# Filling time of a nanowire template under diffusion control

## Model and conventions

An insulating template of thickness $L$ is pierced by identical straight cylindrical pores of radius $a$, normal to its faces, with $n$ pores per unit area. The open fraction of the face is $p=n\pi a^2$, and the plated face has the total area $A$. A metal contact closes the base of every pore. The coordinate $x$ runs along the pores from the contact ($x=0$) to the mouths ($x=L$). A wire of height $h(t)$ grows from the base of each pore, starting from $h=0$ at $t=0$. The filling time is the time at which $h$ reaches $L$.

The concentration of metal ions is $u(x,t)$, in moles per volume of liquid. Its value is $c$ in the stirred bath, $c_m$ at the pore mouths and $c_s$ at the wire tips. The flux $J$ is counted in moles per unit time and unit pore cross-section, positive toward the contact. The current $I$ is the magnitude of the cathodic current, and $F$ is the Faraday constant.

The following premises hold unless a problem replaces one of them.

1. **Transport.** The pores are filled with liquid, which is treated as at rest, also next to the advancing tip. The ions move by Fick's law with a constant diffusivity $D$, the same inside and outside the pores. Migration is not included.
2. **Outer layer.** A stagnant layer of thickness $\delta$ covers the template, and $u=c$ at $x=L+\delta$. The concentration is uniform across each plane of this layer and continuous at the mouths, so no separate resistance is assigned to the convergence of the flux into a mouth.
3. **Deposit.** The reaction $\mathrm{M}^{z+}+z\,e^-\to\mathrm{M}$ carries the whole current. It takes place on the flat tip of the wire and gives dense metal of molar volume $V_m$.
4. **Diffusion control.** The applied potential holds the tip concentration at $c_s=0$.
5. **Quasi-steady state.** At each instant the concentration profile is the steady profile that belongs to the wire height at that instant.

## Problem 1. The outer layer as an extra length of pore

*Find the flux to a tip at height $h$ for any tip concentration $c_s$. Show that the outer layer acts as an extra length of pore, and find the concentration at the mouth under diffusion control.*

**Solution.** In a steady state the diffusion equation reduces to $\partial^2u/\partial x^2=0$, so the profile is linear in the pore and linear in the outer layer. The liquid column in the pore has the length $L-h$, and Fick's law gives

$$J=D\,\frac{c_m-c_s}{L-h}.$$

The ions that enter the pores, of total cross-section $pA$, have crossed the outer layer over the whole area $A$. The flux in that layer is therefore $pJ$:

$$pJ=D\,\frac{c-c_m}{\delta}.$$

The two concentration drops are $c_m-c_s=J(L-h)/D$ and $c-c_m=Jp\delta/D$. Adding them eliminates $c_m$ and gives

$$J=\frac{D\,(c-c_s)}{L-h+d},\qquad d=p\,\delta. \tag{1}$$

The outer layer has the same diffusion resistance as a column of length $d$ whose cross-section equals that of the pores. The length $d$ is thus the thickness of the outer layer referred to equal effective area. It equals $\delta$ for $p=1$ and is smaller than $\delta$ for $p<1$. The pore radius and the pore density enter the flux through the product $p=n\pi a^2$.

With $c_s=0$, substituting Eq. (1) into the drop along the pore gives

$$c_m=c\,\frac{L-h}{L-h+d}. \tag{2}$$

The mouth concentration falls from $cL/(L+d)$ at the start to zero at filling, when the whole concentration drop lies across the outer layer.

## Problem 2. Growth law and filling time

*Find the wire height as a function of time and the filling time $t_f$. What fraction of $t_f$ is spent on the lower half of the wire?*

**Solution.** In a time $dt$ a unit area of tip receives $J\,dt$ moles of metal, which occupy the volume $V_mJ\,dt$. The tip therefore advances at the rate $dh/dt=V_mJ$. With Eq. (1) and $c_s=0$,

$$\frac{dh}{dt}=\frac{K}{L+d-h},\qquad K=V_mDc. \tag{3}$$

The product $V_mc$ is a pure number, so the growth constant $K$ has the dimension of a diffusivity. Separating the variables and integrating from $h=0$ at $t=0$ gives

$$t(h)=\frac{1}{K}\int_0^h(L+d-x)\,dx=\frac{h\,(L+d-h/2)}{K}. \tag{4}$$

This is a quadratic equation for $h$. The root that vanishes at $t=0$ is

$$h(t)=L+d-\sqrt{(L+d)^2-2Kt}. \tag{5}$$

Setting $h=L$ in Eq. (4) gives the filling time under premises 1 to 5:

$$\boxed{\,t_f=\frac{L\,(L+2d)}{2Dc\,V_m}\,} \tag{6}$$

The time is the sum of a pore term $\tfrac{1}{2}L^2/K$ and an outer-layer term $Ld/K$, which are equal at $L=2d$. It grows as $L^2$ in the limit $d/L\to0$ and as $L$ in the limit $L/d\to0$. Stirring that thins the outer layer shortens the second term and leaves the first unchanged, so it cannot bring the filling time below $\tfrac{1}{2}L^2/K$. Both terms are inversely proportional to the bath concentration.

For the lower half of the wire, Eq. (4) gives $t(L/2)=\tfrac{1}{2}L\,(\tfrac{3}{4}L+d)/K$, and so

$$\frac{t(L/2)}{t_f}=\frac12+\frac{L}{4\,(L+2d)}. \tag{7}$$

The fraction lies between $1/2$ and $3/4$. The lower half takes longer than the upper half because its ions have the longer diffusion path.

## Problem 3. The current trace and the end point

*Find the current as a function of time, the charge needed for filling and the mean current. Then show how to predict $t_f$ from a part of the current trace when $D$, $c$ and $\delta$ are unknown.*

**Solution.** Each mole of metal takes the charge $zF$, and the tips have the total area $pA$. The current is therefore

$$I=zF\,pA\,J=\frac{zF\,pA\,Dc}{L+d-h}. \tag{8}$$

The denominator shrinks as the wire grows, so the current rises as the tip approaches the mouth. Its initial value $I_0$ and its final value $I_f$ are

$$I_0=\frac{zF\,pA\,Dc}{L+d},\qquad I_f=\frac{zF\,A\,Dc}{\delta},\qquad \frac{I_f}{I_0}=1+\frac{L}{d}, \tag{9}$$

where $d=p\delta$ has been used in $I_f$. The final current does not depend on $p$. It equals the diffusion-limited current of a flat electrode of area $A$ behind the same outer layer.

By Eq. (5) the remaining path is $L+d-h=(L+d)\sqrt{1-t/t_*}$, with $t_*$ defined below. Inserting it into Eq. (8) gives, for $0\le t\le t_f$,

$$I(t)=\frac{I_0}{\sqrt{1-t/t_*}},\qquad t_*=\frac{1}{2}\,\frac{(L+d)^2}{K}. \tag{10}$$

Since $t_*-t_f=\tfrac{1}{2}d^2/K$, the pores fill before $t_*$ for any $d>0$, and the current stays finite.

Combining $I=zF\,pA\,J$ with $dh/dt=V_mJ$ gives $I\,dt=zF\,pA\,dh/V_m$. The charge passed is thus proportional to the height, and the charge for filling is

$$Q_f=\frac{zF\,pA\,L}{V_m}. \tag{11}$$

Dividing by Eq. (6) gives the mean current $Q_f/t_f=2zF\,pA\,Dc/(L+2d)$. Equation (9) gives $1/I_0+1/I_f=(L+2d)/(zF\,pA\,Dc)$, so the mean current is the harmonic mean of the initial and final currents:

$$\frac{Q_f}{t_f}=\frac{2I_0I_f}{I_0+I_f}. \tag{12}$$

For the end point, write Eq. (10) as $I^{-2}=I_0^{-2}(1-t/t_*)$. A plot of $I^{-2}$ against $t$ is a straight line that meets the vertical axis at $I_0^{-2}$ and extrapolates to zero at $t_*$. Any stretch of the quasi-steady trace therefore supplies both $I_0$ and $t_*$. In their product, $I_0t_*=\tfrac{1}{2}zF\,pA\,(L+d)/V_m$, the factor $Dc$ cancels. With $Q_f$ known from the geometry and the molar volume, define

$$r=\frac{Q_f}{2I_0t_*}=\frac{L}{L+d}.$$

Then $d/(L+d)=1-r$, and the relation $t_f=t_*-\tfrac{1}{2}d^2/K$ becomes

$$t_f=t_*\,r\,(2-r). \tag{13}$$

The same data give the equivalent thickness of the outer layer as $d=L(1-r)/r$.

## Problem 4. The error of the quasi-steady premise

*Drop premise 5. Let the liquid start at the uniform concentration $c$ and obey the time-dependent diffusion equation, and let $\varepsilon=V_mc$ be smaller than 1. Find upper and lower bounds on the difference between $t_f$ and the filling time $T$ of this problem.*

**Solution.** Subscripts $x$ and $t$ on $u$ denote partial derivatives. In the pore and in the outer layer $u_t=Du_{xx}$. The boundary values are $u=0$ at $x=h$ and $u=c$ at $x=L+\delta$. At the mouth $u$ is continuous, and conservation of ions requires $u_x(L^+)=p\,u_x(L^-)$, where $L^-$ is the pore side and $L^+$ the outer side. The tip advances at $dh/dt=V_mD\,u_x(h)$.

Define a weighted content of dissolved metal,

$$W(t)=\int_h^L(L+d-x)\,u\,dx+\int_L^{L+\delta}(L+\delta-x)\,u\,dx.$$

When $W$ is differentiated with respect to time, the moving lower limit contributes nothing, because $u=0$ there. Replacing $u_t$ by $Du_{xx}$ and integrating by parts gives, for the first integral,

$$D\,\big[\,d\,u_x(L^-)-(L+d-h)\,u_x(h)+c_m\big],$$

and for the second,

$$D\,\big[-\delta\,u_x(L^+)+c-c_m\big].$$

In the sum the terms in $c_m$ cancel. The gradients at the mouth cancel as well, since $\delta\,u_x(L^+)=p\delta\,u_x(L^-)=d\,u_x(L^-)$. Expressing $u_x(h)$ by the speed of the tip leaves

$$\frac{dW}{dt}=Dc-\frac{L+d-h}{V_m}\,\frac{dh}{dt}. \tag{14}$$

Setting the left side to zero recovers the quasi-steady growth law, Eq. (3). Keeping it and integrating from $t=0$ to $t=T$ gives

$$W(T)-W(0)=DcT-\frac{L\,(L/2+d)}{V_m}=Dc\,(T-t_f).$$

The uniform initial state has $W(0)=c\,[L(L+2d)+\delta^2]/2$. At the time $T$ the first integral in $W$ vanishes, because $h=L$. The maximum principle for the diffusion equation keeps $u$ between the extremes of its initial and boundary values, $0\le u\le c$, so that $0\le W(T)\le c\,\delta^2/2$. With $L(L+2d)/(2D)=\varepsilon t_f$, the bounds are

$$\varepsilon\,t_f\;\le\;t_f-T\;\le\;\varepsilon\,t_f+\frac{\delta^2}{2D}. \tag{15}$$

The ions initially present in the pores and in the outer layer make the filling faster than Eq. (6) predicts. Under premises 1 to 4, the relative error of Eq. (6) is small when two conditions are met. The bath must hold far less metal per volume than the deposit, $\varepsilon\ll1$, and the outer layer must have a short diffusion time, $\delta^2/(2D)\ll t_f$.

## Problem 5. A tip concentration above zero

*Restore premise 5 and drop premise 4. (a) Find the filling time for an irreversible first-order reaction, $J=kc_s$, whose rate constant $k$ is fixed by the potential. (b) Find the shortest filling time at constant current.*

**Solution.** (a) Substituting $c_s=J/k$ into Eq. (1) and solving for $J$ gives

$$J=\frac{Dc}{L-h+d+\lambda},\qquad \lambda=\frac{D}{k}. \tag{16}$$

The reaction adds a third resistance in series, equivalent to a further length $\lambda$ of pore. The integration of Problem 2 carries over with $d$ replaced by $d+\lambda$, and the filling time becomes

$$t_k=\frac{L\,(L/2+d+\lambda)}{K}=t_f+\frac{L}{V_mkc}. \tag{17}$$

The relative excess over $t_f$ is $2\lambda/(L+2d)$. The filling time is therefore controlled by diffusion when $2D/k\ll L+2d$. The tip concentration is $c_s=c\lambda/(L-h+d+\lambda)$, which is largest at filling. For $c_s\ll c$ to hold all the way to the mouth, the stricter condition $\lambda\ll d$ is needed.

For any rate law, $c_s\ge0$ in Eq. (1) implies $J\le Dc/(L-h+d)$ at every height. Hence $t_f$ is the shortest quasi-steady filling time that any program of potential or current can reach with the given bath and template.

(b) A constant current fixes the flux at $J=I/(zF\,pA)$. Equation (1) then gives $c_s=c-J(L-h+d)/D$, which is lowest at $h=0$. The condition $c_s\ge0$ at the start requires $I\le I_0$. The shortest filling time at constant current is therefore

$$t_c=\frac{Q_f}{I_0}=\frac{L\,(L+d)}{K},\qquad \frac{t_c}{t_f}=\frac{2\,(L+d)}{L+2d}. \tag{18}$$

This ratio lies between 1 and 2. A constant current is limited by the longest diffusion path, that of the empty pore, whereas the current of Eq. (10) rises as the path shortens.

## Problem 6. The growth of a head start

*Some wires start at the height $\Delta$, with $0<\Delta<L$, while the others start at zero. All pores open into the same mouth concentration $c_m(t)$, and the tips follow the rate law of Problem 5(a). Find the gap $g$ left above the lagging wires when the leading wires reach the mouth.*

**Solution.** Let $h_1$ be the height of a leading wire and $h_2$ that of a lagging wire. Between the mouth and tip $i$ lie the liquid column $L-h_i$ and the reaction length $\lambda$, so

$$\frac{dh_i}{dt}=\frac{V_mD\,c_m(t)}{L-h_i+\lambda},\qquad i=1,2.$$

Multiplying by $-2(L-h_i+\lambda)$ gives

$$\frac{d}{dt}(L-h_i+\lambda)^2=-2DV_m\,c_m(t).$$

The right side is the same for both wires. The difference of the two squares therefore keeps its initial value, whatever the time dependence of $c_m$:

$$(L-h_2+\lambda)^2-(L-h_1+\lambda)^2=\Delta\,(2L+2\lambda-\Delta).$$

Setting $h_1=L$ and $L-h_2=g$ gives

$$g=\sqrt{\lambda^2+\Delta\,(2L+2\lambda-\Delta)}-\lambda. \tag{19}$$

The outer layer does not appear, because it acts on both wires through their common mouth concentration. Under diffusion control, $\lambda=0$, the gap is $g=\sqrt{\Delta(2L-\Delta)}$, which approaches $\sqrt{2L\Delta}$ for $\Delta\ll L$.

Equation (19) can be rearranged to

$$(g-\Delta)\,(g+\Delta+2\lambda)=2\Delta\,(L-\Delta).$$

The right side is positive, so $g>\Delta$: the head start grows during plating. At fixed $L$ and $\Delta$ the gap decreases as $\lambda$ increases, and it tends to $\Delta$ as $\lambda\to\infty$. A slower reaction thus gives more uniform wire lengths, at the cost of the longer filling time of Eq. (17).

## Problem 7. Pattern density in through-mask plating

*Metal studs are plated from a seed layer through the openings of a model resist mask, 4 µm thick. A sparse region of the wafer has the open fraction $p_1$ = 0.1 and a dense region has $p_2$ = 0.3. Both lie under an outer layer with an assumed thickness of 40 µm. Treat each region as a separate template under premises 1 to 5, with no lateral exchange of ions. Compare the filling times, and find the stud height in the dense region when the sparse region is full.*

**Solution.** By Eq. (1) the equivalent layer thicknesses are $d_1$ = 4 µm and $d_2$ = 12 µm. The two regions share the growth constant $K$, which cancels from the ratio of their filling times:

$$\frac{t_{f,2}}{t_{f,1}}=\frac{L+2d_2}{L+2d_1}.$$

The dense region takes 2.33 times as long as the sparse one, because more open area draws on each unit area of the outer layer.

When the sparse region is full, Eq. (6) gives $2Kt=L(L+2d_1)$. Inserting this into Eq. (5) for the dense region gives its height at that moment,

$$h_2=L+d_2-\sqrt{(L+d_2)^2-L\,(L+2d_1)}. \tag{20}$$

The studs of the dense region are then 1.58 µm high, or 39.4 % of the mask thickness. Equation (20) contains none of $V_m$, $D$ and $c$, so under diffusion control a change of bath concentration leaves this height difference unchanged. The two filling times approach each other as the outer layer is thinned toward $2p_2\delta\ll L$.

## Problem 8. Nickel wires in a track-etched polycarbonate membrane

*Nickel wires are grown in a track-etched polycarbonate membrane of thickness $L$ = 20 µm over an area $A$ = 1 cm². Represent the membrane and the bath by the model above, with the assumed parameters in the table. The results are those of this model.*

| Assumed parameter | Value |
|---|---|
| Pore radius $a$ | 50 nm |
| Pore density $n$ | 6 per µm² |
| Outer layer thickness $\delta$ | 100 µm |
| Ion diffusivity $D$ | 700 µm²/s |
| Bath concentration $c$ | 100 mol/m³ |
| Molar volume of the deposit $V_m$ | 6.6 cm³/mol |
| Electrons per ion $z$ | 2 |

*(a) Find the filling time under diffusion control. (b) Find the current trace and the charge. (c) Bound the error of the quasi-steady premise. (d) Find the filling time for an assumed rate constant $k$ = 0.1 cm/s, and the shortest filling time at constant current. (e) Find the effect of an assumed head start $\Delta$ = 100 nm.*

**Solution.** (a) The open fraction is $p=n\pi a^2$ = 0.0471, so the outer layer is equivalent to $d=p\delta$ = 4.71 µm of pore. The growth constant is $K=V_mDc$ = 0.462 µm²/s. Equation (6) gives the filling time

$t_f$ = **637 s**.

Of this time, 433 s is the pore term $\tfrac{1}{2}L^2/K$ and 204 s is the outer-layer term $Ld/K$. Removing the outer layer altogether would shorten the filling by 32 %.

(b) At each height, Eq. (4) gives the time, Eq. (8) the current and Eq. (2) the mouth concentration.

| $h/L$ | $t$ (s) | $I$ (mA) | $c_m/c$ |
|---|---|---|---|
| 0 | 0 | 2.58 | 0.809 |
| 1/4 | 240 | 3.23 | 0.761 |
| 1/2 | 427 | 4.33 | 0.680 |
| 3/4 | 559 | 6.55 | 0.515 |
| 1 | 637 | 13.5 | 0 |

The current rises by the factor $1+L/d$ = 5.24, and the growth rate rises in proportion, from 18.7 nm/s to 98.0 nm/s. More than half of this rise falls in the last quarter of the height. By Eq. (7), the lower half of the wire takes 67.0 % of the filling time.

The charge for filling is $Q_f$ = 2.76 C by Eq. (11), and the mean current is 4.33 mA by Eq. (12). The line of $I^{-2}$ against $t$ extrapolates to zero at $t_*$ = 661 s. With $r$ = 0.809, Eq. (13) places the end point 24.0 s before that intercept.

(c) The concentration ratio is $\varepsilon=V_mc$ = 6.60 × 10⁻⁴, and the diffusion time of the outer layer is $\delta^2/(2D)$ = 7.14 s. By Eq. (15), the time-dependent problem reaches the mouth between 0.42 s and 7.6 s earlier than the quasi-steady one. The upper bound is 1.2 % of $t_f$.

(d) The reaction length is $\lambda=D/k$ = 0.70 µm. Equation (17) gives $t_k$ = 667 s, which exceeds $t_f$ by 4.8 %. At constant current the largest admissible value is $I_0$ = 2.58 mA, and Eq. (18) gives $t_c$ = 1070 s, or 1.68 times $t_f$.

The plot below shows the time needed to reach each height in the model membrane, with $L$ = 20 µm, $d$ = 4.71 µm and, for the finite rate constant, $\lambda$ = 0.70 µm; each curve ends at its filling time. The diffusion-controlled curve starts with the slope of the constant-current line and then flattens as the diffusion path shortens, so it ends at 637 s instead of 1070 s. The finite rate constant adds only 30 s, whereas removing the outer layer would save 204 s.

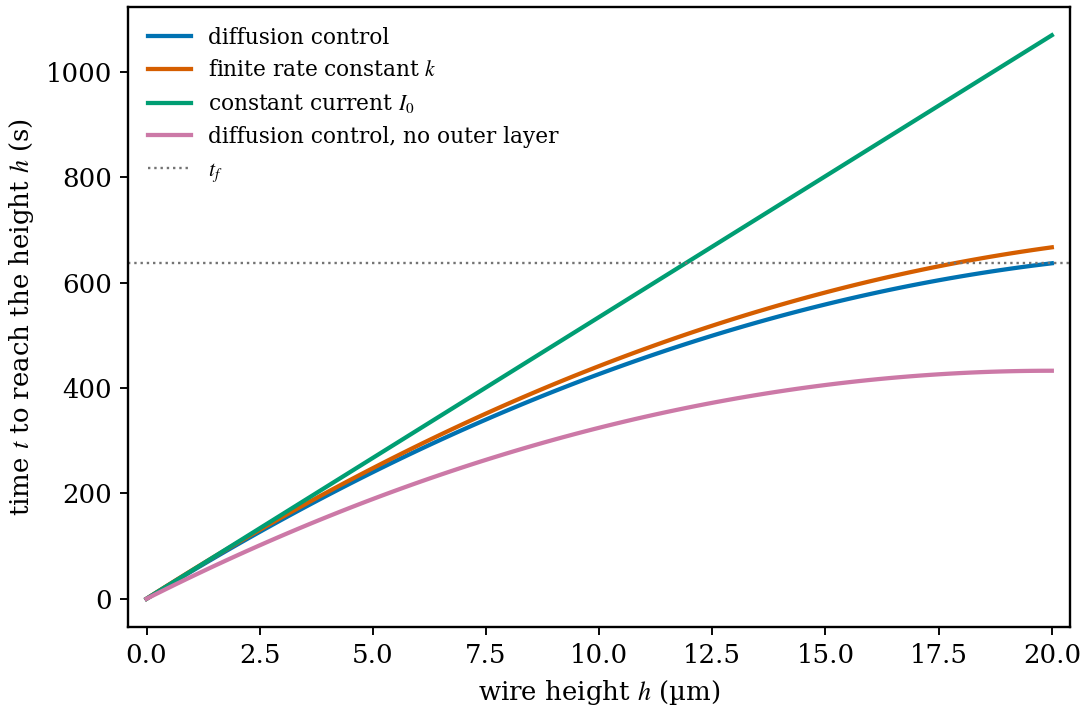

(e) Under diffusion control, Eq. (19) with $\lambda=0$ gives $g$ = 2.00 µm, which is 20.0 times the head start. With the reaction length of part (d) the gap falls to 1.45 µm. When the leading wires reach the mouths of the model membrane, the others have therefore filled 90.0 % of their pores under diffusion control and 92.8 % with the finite rate constant.